\appendix
\section{Stone's formula: the spectral measure from the resolvent}

\subsection{Premises and conventions}

Let $\mathcal H$ be a separable complex Hilbert space whose inner product is antilinear in its first argument, and let $A$ be a self-adjoint operator on a dense domain $D(A)$. The operator need not be bounded. We take the spectral theorem as given: there is a unique projection-valued measure $P$ on the Borel sets of the real line such that $A=\int t\,dP(t)$, and its support is the spectrum of $A$. For each vector $\psi$,
\begin{equation}
\mu(B)=\langle\psi,P(B)\psi\rangle
\end{equation}
is a positive measure of total mass $\|\psi\|^2$, the spectral measure of $\psi$. The vector lies in $D(A)$ when $\int t^2\,d\mu$ is finite. For normalized $\psi$, the Born rule makes $\mu(B)$ the probability that a measurement of $A$ gives a value in $B$.

The theorem assigns a bounded operator $f(A)$ to each bounded Borel function $f$. The assignment is linear and multiplicative, takes complex conjugates to adjoints and the indicator function of $B$ to $P(B)$, and satisfies
\begin{equation}\label{eq:calc}
\langle\psi,f(A)\psi\rangle=\int f\,d\mu,\qquad
\|f(A)\psi\|^2=\int |f|^2\,d\mu .
\end{equation}
For $\psi\in D(A)$ these relations also hold with $f(t)=t-\lambda$. From integration theory we use the theorems of Tonelli and of dominated convergence, Fatou's lemma, and the decomposition and differentiation theorems for measures.

The resolvent and its diagonal matrix element are defined by
\begin{equation}
R(z)=(A-z)^{-1},\qquad G(z)=\langle\psi,R(z)\psi\rangle .
\end{equation}
The opposite convention, $(z-A)^{-1}$, reverses the sign of $G$ in every formula. Throughout, $\lambda$ is real, $\varepsilon$ is positive, and $a<b$ are finite real numbers.

\subsection{The resolvent as a smoothed measure}

For nonreal $z$ the function $1/(t-z)$ of the real variable $t$ is bounded by $1/|\operatorname{Im}z|$. The function $t/(t-z)=1+z/(t-z)$ is bounded too. The operator belonging to $1/(t-z)$ therefore maps all of $\mathcal H$ into $D(A)$, and by multiplicativity it is the inverse of $A-z$. Hence $\|R(z)\|\le 1/|\operatorname{Im}z|$, and Eq.~\eqref{eq:calc} gives
\begin{equation}\label{eq:borel}
G(z)=\int\frac{d\mu(t)}{t-z}
\end{equation}
for every $\psi\in\mathcal H$, whether or not it belongs to $D(A)$.

Put $z=\lambda+i\varepsilon$. The imaginary part of the integrand follows from
\begin{equation}\label{eq:kernel}
\frac{1}{2\pi i}\left[\frac{1}{t-\lambda-i\varepsilon}-\frac{1}{t-\lambda+i\varepsilon}\right]
=p_\varepsilon(t-\lambda),\qquad
p_\varepsilon(x)=\frac{1}{\pi}\frac{\varepsilon}{x^2+\varepsilon^2}.
\end{equation}
Since $\mu$ is real, we obtain
\begin{equation}\label{eq:poisson}
\frac1\pi\operatorname{Im}G(\lambda+i\varepsilon)=\int p_\varepsilon(t-\lambda)\,d\mu(t).
\end{equation}
Thus $\operatorname{Im}G/\pi$ is the spectral measure convolved with a Lorentzian of unit area and half-width $\varepsilon$. In particular, $\operatorname{Im}G$ is positive in the upper half-plane for $\psi\ne0$. The three results below come from three ways of letting $\varepsilon$ tend to zero in Eq.~\eqref{eq:poisson}: after integration over $\lambda$, after multiplication by $\varepsilon$, and at fixed $\lambda$ with no further factor.

\subsection{Stone's formula}

Define the integral of the smoothed measure over an interval,
\begin{equation}\label{eq:S}
S_\varepsilon(a,b)=\frac1\pi\int_a^b\operatorname{Im}G(\lambda+i\varepsilon)\,d\lambda .
\end{equation}
Insert Eq.~\eqref{eq:poisson}. The integrand is continuous and positive and both measures are finite, so Tonelli's theorem allows the two integrations to be exchanged:
\begin{equation}\label{eq:Sf}
S_\varepsilon(a,b)=\int f_\varepsilon(t)\,d\mu(t),
\end{equation}
where
\begin{equation}\label{eq:f}
f_\varepsilon(t)=\int_a^b p_\varepsilon(t-\lambda)\,d\lambda
=\frac1\pi\left[\arctan\frac{b-t}{\varepsilon}-\arctan\frac{a-t}{\varepsilon}\right].
\end{equation}

As $\varepsilon\downarrow0$, the function $\arctan(x/\varepsilon)$ tends to $\pi/2$ for $x>0$ and to $-\pi/2$ for $x<0$, and it vanishes for $x=0$. For $t$ outside $[a,b]$ the two terms in Eq.~\eqref{eq:f} have the same limit and cancel. For $t$ inside they have opposite limits and add. At an endpoint one term vanishes and the other contributes $\pi/2$ to the bracket. The pointwise limit is therefore
\begin{equation}
f(t)=\lim_{\varepsilon\downarrow0}f_\varepsilon(t)=
\begin{cases}
1, & a<t<b,\\
1/2, & t=a\ \text{or}\ t=b,\\
0, & \text{otherwise},
\end{cases}
\end{equation}
which is the mean of the indicator functions of $[a,b]$ and $(a,b)$.

Because $f_\varepsilon$ is the integral of a positive function of unit area over part of the line, $0<f_\varepsilon<1$. The constant $1$ is integrable with respect to the finite measure $\mu$. Dominated convergence then takes the limit inside Eq.~\eqref{eq:Sf} and gives Stone's formula,
\begin{equation}\label{eq:stone}
\lim_{\varepsilon\downarrow0}\frac1\pi\int_a^b
\operatorname{Im}\langle\psi,(A-\lambda-i\varepsilon)^{-1}\psi\rangle\,d\lambda
=\frac{\mu([a,b])+\mu((a,b))}{2}.
\end{equation}
The right side equals $\mu((a,b))+\frac12\mu(\{a\})+\frac12\mu(\{b\})$. A point mass at an endpoint is counted with half its weight, because half of the Lorentzian centred on it lies on each side of that endpoint.

\paragraph{Operator form.}
The identity $R(z)-R(z')=(z-z')R(z)R(z')$ and the bound on the resolvent show that $R(\lambda\pm i\varepsilon)$ is continuous in $\lambda$ in the operator norm. Hence
\begin{equation}
T_\varepsilon=\frac{1}{2\pi i}\int_a^b\big[R(\lambda+i\varepsilon)-R(\lambda-i\varepsilon)\big]\,d\lambda
\end{equation}
exists as a Riemann integral in that norm. By Eqs.~\eqref{eq:kernel} and \eqref{eq:Sf}, $T_\varepsilon$ and $f_\varepsilon(A)$ have the same expectation value in every vector. On a complex Hilbert space the polarization identity expresses all matrix elements of a bounded operator through its expectation values, so $T_\varepsilon=f_\varepsilon(A)$. The second relation in Eq.~\eqref{eq:calc} now yields
\begin{equation}
\|T_\varepsilon\psi-f(A)\psi\|^2=\int|f_\varepsilon-f|^2\,d\mu\longrightarrow0,
\end{equation}
again by dominated convergence, since $|f_\varepsilon-f|\le1$. For every $\psi\in\mathcal H$, therefore,
\begin{equation}\label{eq:strong}
\lim_{\varepsilon\downarrow0}T_\varepsilon\psi=\tfrac12\big[P([a,b])+P((a,b))\big]\psi .
\end{equation}

This strong convergence does not extend to convergence in norm when $a$ is an accumulation point of the spectrum. To see this, take spectral points $t_n\ne a$ that tend to $a$. For large $n$ the function $f_\varepsilon-f$ is continuous at $t_n$, and every neighbourhood of $t_n$ has a nonzero spectral projection, so $\|T_\varepsilon-f(A)\|\ge|f_\varepsilon(t_n)-f(t_n)|$. Here $f(t_n)$ is $0$ or $1$, while $f_\varepsilon(t_n)$ tends to $f_\varepsilon(a)<1/2$. The norm is thus at least $f_\varepsilon(a)$, which tends to $1/2$ as $\varepsilon\downarrow0$.

\paragraph{Recovery of the measure.}
Shift both endpoints to the right by $\delta>0$. As $\delta\downarrow0$, the function $f$ of the shifted interval tends pointwise to the indicator function of $(a,b]$: the point $a$ lies outside for every $\delta$, and the point $b$ lies inside once $\delta<b-a$. Dominated convergence gives
\begin{equation}
\mu((a,b])=\lim_{\delta\downarrow0}\,\lim_{\varepsilon\downarrow0}S_\varepsilon(a+\delta,b+\delta).
\end{equation}
A finite Borel measure is fixed by its values on half-open intervals. The values of $G$ in the upper half-plane therefore determine $\mu$, and by polarization the resolvent determines $P$.

\subsection{Weights of eigenvalues}

Multiplying Eq.~\eqref{eq:poisson} by $\pi\varepsilon$ gives
\begin{equation}\label{eq:epsG}
\varepsilon\operatorname{Im}G(\lambda+i\varepsilon)=\int\frac{\varepsilon^2}{(t-\lambda)^2+\varepsilon^2}\,d\mu(t).
\end{equation}
The integrand equals $1$ at $t=\lambda$. At every other $t$ it lies between $0$ and $1$ and decreases to zero as $\varepsilon\downarrow0$. By dominated convergence,
\begin{equation}\label{eq:atom}
\mu(\{\lambda\})=\lim_{\varepsilon\downarrow0}\varepsilon\operatorname{Im}G(\lambda+i\varepsilon)
\end{equation}
for every real $\lambda$, and the limit is approached monotonically from above.

To identify this number, apply Eq.~\eqref{eq:calc} to a vector $\varphi\in D(A)$ with spectral measure $\mu_\varphi$. It gives $\|(A-\lambda)\varphi\|^2=\int(t-\lambda)^2\,d\mu_\varphi$. The equation $A\varphi=\lambda\varphi$ is thus equivalent to $\mu_\varphi$ being concentrated at $\lambda$, that is, to $P(\{\lambda\})\varphi=\varphi$. So $P(\{\lambda\})$ projects onto the eigenspace, and Eq.~\eqref{eq:atom} is the squared norm of the component of $\psi$ in that eigenspace. The argument does not require the eigenvalue to be isolated. If $G(z)$ equals $Z/(\lambda-z)$, with $Z$ real, plus a function bounded near $\lambda$, Eq.~\eqref{eq:atom} gives the weight $Z$, which is minus the residue of $G$.

\subsection{The absolutely continuous density}

The Lebesgue decomposition writes the measure uniquely as
\begin{equation}
d\mu=\rho(\lambda)\,d\lambda+d\mu_{\rm s},
\end{equation}
where $\rho$ is integrable and $\mu_{\rm s}$ is concentrated on a set of Lebesgue measure zero. The singular part $\mu_{\rm s}$ consists of the point masses and of a singular continuous part that has none. Introduce the mean density on an interval centred at $\lambda$,
\begin{equation}
q_\lambda(r)=\frac{\mu((\lambda-r,\lambda+r))}{2r},\qquad r>0 .
\end{equation}
The differentiation theorem for finite positive Borel measures states that, as $r\downarrow0$, $q_\lambda(r)$ tends to $\rho(\lambda)$ for Lebesgue-almost every $\lambda$, and to $+\infty$ for $\mu_{\rm s}$-almost every $\lambda$.

To connect $q_\lambda$ with $G$, write $p_\varepsilon(x)=\int_{|x|}^\infty[-p_\varepsilon'(r)]\,dr$, in which $-p_\varepsilon'(r)=2\varepsilon r/[\pi(r^2+\varepsilon^2)^2]$ is positive. Insert this in Eq.~\eqref{eq:poisson} and exchange the integrations by Tonelli's theorem. At fixed $r$ the variable $t$ runs over $|t-\lambda|<r$, a set of measure $2rq_\lambda(r)$. The substitution $r=\varepsilon s$ then gives
\begin{equation}\label{eq:average}
\frac1\pi\operatorname{Im}G(\lambda+i\varepsilon)=\int_0^\infty k(s)\,q_\lambda(\varepsilon s)\,ds,\qquad
k(s)=\frac{4}{\pi}\frac{s^2}{(1+s^2)^2}.
\end{equation}
With $s=\tan u$ the integral of $k$ becomes $(4/\pi)\int_0^{\pi/2}\sin^2u\,du=1$. Equation~\eqref{eq:average} is therefore a weighted average of mean densities, with a weight independent of $\varepsilon$.

Suppose that $q_\lambda(r)$ has a finite limit as $r\downarrow0$. Then it is bounded on some interval $0<r<r_0$, and for $r\ge r_0$ it is at most $\|\psi\|^2/(2r_0)$. A constant multiple of $k$ dominates the integrand of Eq.~\eqref{eq:average}, and the integral tends to the same limit as $q_\lambda$. Consequently
\begin{equation}\label{eq:ac}
\rho(\lambda)=\frac1\pi\operatorname{Im}G(\lambda+i0)
\quad\text{for Lebesgue-almost every }\lambda,
\end{equation}
where $\lambda+i0$ denotes the limit $\varepsilon\downarrow0$.

Suppose instead that $q_\lambda(r)$ tends to $+\infty$. Fatou's lemma applied to Eq.~\eqref{eq:average} shows that $\operatorname{Im}G$ diverges as well. The singular part is thus concentrated on the set
\begin{equation}\label{eq:sing}
\Sigma=\{\lambda:\ \operatorname{Im}G(\lambda+i\varepsilon)\to+\infty\ \text{as}\ \varepsilon\downarrow0\}.
\end{equation}
If $\Sigma$ is countable, the singular continuous part vanishes, since a measure without point masses gives zero to a countable set. Equations~\eqref{eq:atom} and \eqref{eq:ac} then supply the whole measure. Equation~\eqref{eq:ac} also shows that the order of limit and integral in Stone's formula matters: taking the limit first gives $\int_a^b\rho\,d\lambda$ and loses the singular part. All these results hold for any self-adjoint $A$ and any $\psi\in\mathcal H$.

\subsection{The Koster--Slater impurity}

Let $H_0$ be the one-electron Hamiltonian of a single band of a crystal, and let $\psi$ be the normalized Wannier orbital on one site. In the Koster--Slater model an impurity lowers the energy of this orbital by $U>0$ and leaves all other matrix elements in the Wannier basis unchanged:
\begin{equation}
A=H_0-U|\psi\rangle\langle\psi| .
\end{equation}
The added term is bounded and symmetric, so $A$ is self-adjoint on the domain of $H_0$. Let $R_0$ and $G_0$ be the resolvent of $H_0$ and its expectation value in $\psi$. The identity $R-R_0=R_0(H_0-A)R$ gives $G=G_0+UG_0G$, or
\begin{equation}\label{eq:KS}
G(z)=\frac{G_0(z)}{1-UG_0(z)} .
\end{equation}
The denominator has no zero in the upper half-plane, where $\operatorname{Im}G_0>0$.

\paragraph{The host band.}
We measure energies from the band centre and assume that the spectrum of $H_0$ is $[-w,w]$, with a semi-elliptic spectral density for $\psi$:
\begin{equation}
\rho_0(\lambda)=\frac{2}{\pi w^2}\sqrt{w^2-\lambda^2},\qquad|\lambda|\le w .
\end{equation}
To evaluate $G_0$, introduce the variable $\zeta$ by
\begin{equation}\label{eq:zeta}
z=-\frac w2\left(\zeta+\frac1\zeta\right),\qquad
\zeta=\frac{-z+\sqrt{z-w}\,\sqrt{z+w}}{w},
\end{equation}
with principal square roots. The first relation is a quadratic equation whose two roots have product $1$, and the second selects the root with $|\zeta|<1$ for $z$ outside $[-w,w]$. Since $\operatorname{Im}z=(w/2)(|\zeta|^{-2}-1)\operatorname{Im}\zeta$, the upper half-plane corresponds to the upper half of the unit disc. The function $\zeta(z)$ extends continuously to the real axis from above. As $\lambda$ rises from $-\infty$ to $-w$, $\zeta$ rises from $0$ to $1$. Within the band $\zeta=e^{i\theta}$, where $\lambda=-w\cos\theta$ and $0\le\theta\le\pi$. Above the band $\zeta$ runs from $-1$ to $0$.

For $|\zeta|<1$, summing two geometric series gives $\sum_{n\ge1}\zeta^{n-1}\sin n\phi=\sin\phi/(1-2\zeta\cos\phi+\zeta^2)$, uniformly in $\phi$. Multiply by $\sin\phi$ and integrate term by term. The orthogonality of the sines removes all terms with $n>1$, leaving
\begin{equation}\label{eq:J}
\frac2\pi\int_0^\pi\frac{\sin^2\phi\,d\phi}{1-2\zeta\cos\phi+\zeta^2}=1 .
\end{equation}
In Eq.~\eqref{eq:borel} for $G_0$, put $t=-w\cos\phi$. Then $\rho_0\,dt=(2/\pi)\sin^2\phi\,d\phi$ and $t-z=(w/2\zeta)(1-2\zeta\cos\phi+\zeta^2)$. Equations~\eqref{eq:J} and \eqref{eq:KS} give
\begin{equation}\label{eq:G}
G_0=\frac{2\zeta}{w},\qquad G=\frac2w\,\frac{\zeta}{1-g\zeta},\qquad g=\frac{2U}{w}.
\end{equation}

\paragraph{The bound state.}
The function $G$ has a finite boundary value wherever $g\zeta\ne1$. For $g<1$ this holds on the whole real axis, so $\Sigma$ is empty and $\mu$ is absolutely continuous. From now on take $g>1$. The denominator then vanishes at $\zeta=1/g$, which corresponds to an energy $E_0$ lying below the band by the binding energy $E_{\rm b}$:
\begin{equation}\label{eq:level}
E_0=-\frac w2\left(g+\frac1g\right),\qquad
E_{\rm b}=-w-E_0=\frac{w(g-1)^2}{2g}.
\end{equation}
The set $\Sigma$ contains no other point, so there is no singular continuous part. From Eq.~\eqref{eq:zeta}, $dz/d\zeta=(w/2)(\zeta^{-2}-1)$, which equals $(w/2)(g^2-1)$ at $E_0$. Hence
\begin{equation}\label{eq:near}
1-g\zeta=-\frac{2g\,(z-E_0)}{w(g^2-1)}+O\big((z-E_0)^2\big).
\end{equation}
Inserting this in Eq.~\eqref{eq:G} and using Eq.~\eqref{eq:atom}, we find the weight
\begin{equation}\label{eq:Z}
Z=\mu(\{E_0\})=1-\frac{1}{g^2}.
\end{equation}
The eigenvalue equation reads $(H_0-E_0)\varphi=U\psi\langle\psi,\varphi\rangle$, so every eigenvector is proportional to $R_0(E_0)\psi$. The level is therefore nondegenerate, and $Z$ is the probability of finding the bound electron in the impurity orbital.

\paragraph{The continuum.}
For $\zeta=e^{i\theta}$, Eq.~\eqref{eq:G} has the imaginary part $(2/w)\sin\theta/(1-2g\cos\theta+g^2)$. By Eq.~\eqref{eq:level} the last denominator equals $2g(\lambda-E_0)/w$, so Eq.~\eqref{eq:ac} gives
\begin{equation}\label{eq:rho}
\rho(\lambda)=\frac{w\,\rho_0(\lambda)}{2g(\lambda-E_0)},\qquad|\lambda|\le w .
\end{equation}
Outside the band, apart from $E_0$, the boundary value of $G$ is real and $\rho$ vanishes. Extracting a factor $g^2$ from the denominator and using Eq.~\eqref{eq:J} with $\zeta=1/g$ gives the weight of the band,
\begin{equation}
\int_{-w}^w\rho\,d\lambda=\frac2\pi\int_0^\pi\frac{\sin^2\theta\,d\theta}{1-2g\cos\theta+g^2}=\frac1{g^2}=1-Z .
\end{equation}
The bound state and the band together carry the total mass $\|\psi\|^2=1$.

\paragraph{Stone's integral at finite $\varepsilon$.}
In the variable $\zeta$, partial fractions give
\begin{equation}
G\,dz=\frac{1-\zeta^2}{\zeta(1-g\zeta)}\,d\zeta
=\left[\frac1g+\frac1\zeta+\frac{gZ}{1-g\zeta}\right]d\zeta .
\end{equation}
For $z$ in the upper half-plane, $\zeta$ has a positive and $1-g\zeta$ a negative imaginary part. Neither crosses the cut of the principal logarithm, so $G$ has the primitive $\Phi$ and Eq.~\eqref{eq:S} takes a closed form:
\begin{equation}\label{eq:closed}
\begin{aligned}
\Phi(z)&=\frac\zeta g+\ln\zeta-Z\ln(1-g\zeta),\\
S_\varepsilon(a,b)&=\frac1\pi\operatorname{Im}\big[\Phi(b+i\varepsilon)-\Phi(a+i\varepsilon)\big].
\end{aligned}
\end{equation}
Below the band the first two terms of $\Phi$ become real as $\varepsilon\downarrow0$. The argument of $1-g\zeta$ tends to $0$ for $\lambda<E_0$ and to $-\pi$ for $E_0<\lambda<-w$. At $\lambda=E_0$ it tends to $-\pi/2$, by Eq.~\eqref{eq:near}. Above the band the argument of $\zeta$ tends to $\pi$ and that of $1-g\zeta$ to $0$. Therefore
\begin{equation}
\lim_{\varepsilon\downarrow0}\frac1\pi\operatorname{Im}\Phi(\lambda+i\varepsilon)=
\begin{cases}
0, & \lambda<E_0,\\
Z/2, & \lambda=E_0,\\
Z, & E_0<\lambda<-w,\\
1, & \lambda>w .
\end{cases}
\end{equation}
Differences of these values reproduce Eq.~\eqref{eq:stone}, including the half weight at an endpoint.

\subsection{Numerical illustration}

As a model of a nitrogen atom on a phosphorus site in GaP, let the band represent the conduction band, with an assumed half-width $w$ of 2 eV and an assumed attraction $U$ of 1.1 eV. The numbers that follow belong to this model. The coupling $g$ is 1.10, and Eq.~\eqref{eq:level} gives a binding energy of 9.09 meV. The bound state has the weight 0.1736 and the band the weight 0.8264. If the lower band edge is placed above the valence-band maximum by the gap of GaP, 2.27 eV at 300 K (compiled value, Wing 2021), the model level lies in the gap, 2.26 eV above that maximum.

Choose $a=E_0-E_{\rm b}/2$ and $b=E_0+E_{\rm b}/2$. The interval $[a,b]$ contains the level in its interior and does not meet the band, while $[a,E_0]$ has the level at an endpoint. To sample the continuum, take $E_1=-w+E_{\rm b}$. There the host density $\rho_0$ is 0.0303 eV$^{-1}$, and by Eq.~\eqref{eq:rho} the impurity multiplies it by 50. The table is computed from Eqs.~\eqref{eq:zeta}, \eqref{eq:G} and \eqref{eq:closed}. Its last row contains the limits $Z$, $Z/2$, $Z$ and $\rho(E_1)$ required by Eqs.~\eqref{eq:stone}, \eqref{eq:atom} and \eqref{eq:ac}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\varepsilon$ (meV) & $S_\varepsilon(a,b)$ & $S_\varepsilon(a,E_0)$ & $\varepsilon\operatorname{Im}G(E_0+i\varepsilon)$ & $\operatorname{Im}G(E_1+i\varepsilon)/\pi$ (eV$^{-1}$)\\
\hline
1 & 0.15004 & 0.07497 & 0.17368 & 1.6013\\
0.1 & 0.17116 & 0.08558 & 0.17356 & 1.5241\\
0.01 & 0.17331 & 0.08666 & 0.17355 & 1.5166\\
limit & 0.17355 & 0.08678 & 0.17355 & 1.5158\\
\hline
\end{tabular}
\end{center}

By Eqs.~\eqref{eq:Sf} and \eqref{eq:f}, the level contributes $(2Z/\pi)\arctan(E_{\rm b}/2\varepsilon)$ to $S_\varepsilon(a,b)$. In the first row this is 0.14963, and the remaining 0.00041 comes from the Lorentzian tails of the band. As $\varepsilon$ decreases, the first contribution tends to $Z$ and the second to zero. At a half-width $\varepsilon$ of 0.01 meV, each of the four quantities is within one per cent of its limit.

A step at the bound level sharpens as $\varepsilon$ decreases in the figure, which shows $S_\varepsilon(a,\lambda)$ against its upper endpoint $\lambda$ for the three half-widths of the table, with $a=E_0-E_{\rm b}/2$ and the coupling $g$ fixed at 1.10. The height of the step tends to $Z$, and the value at $\lambda=E_0$ tends to $Z/2$, the half weight of Stone's formula. In the limit the integral stays at $Z$ up to the band edge, 9.09 meV above the level, and then rises continuously as the interval takes in the density $\rho$.

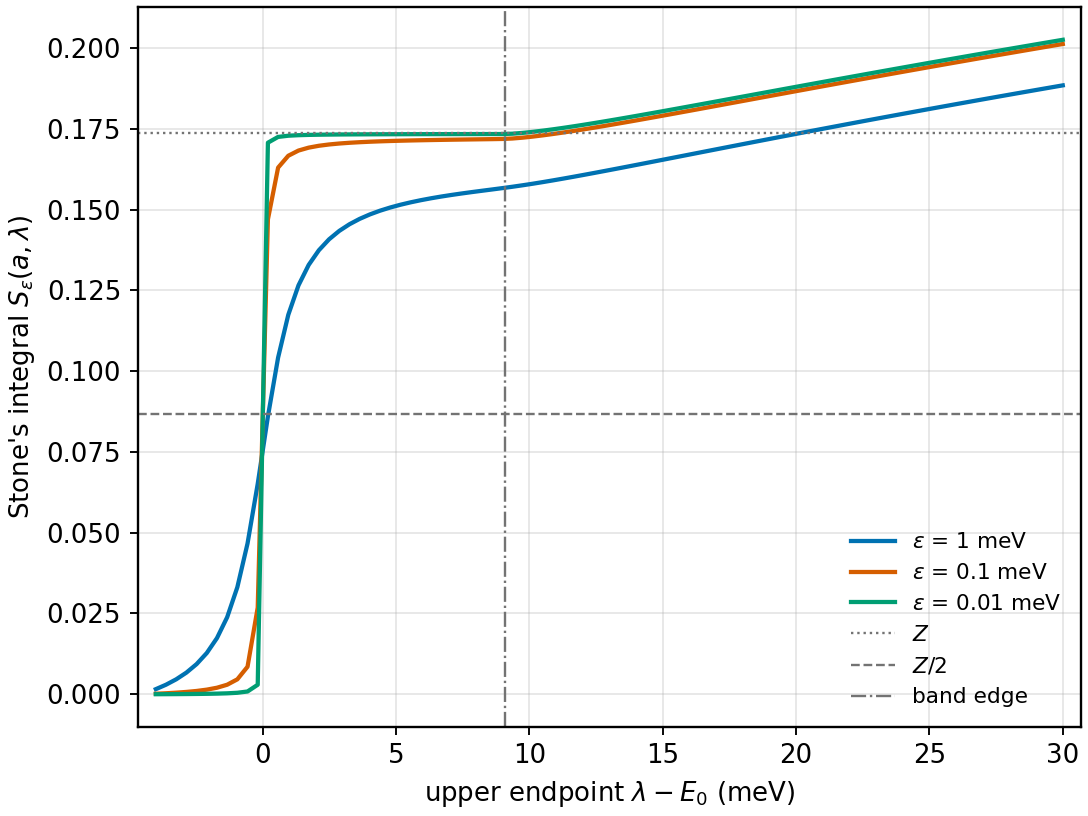

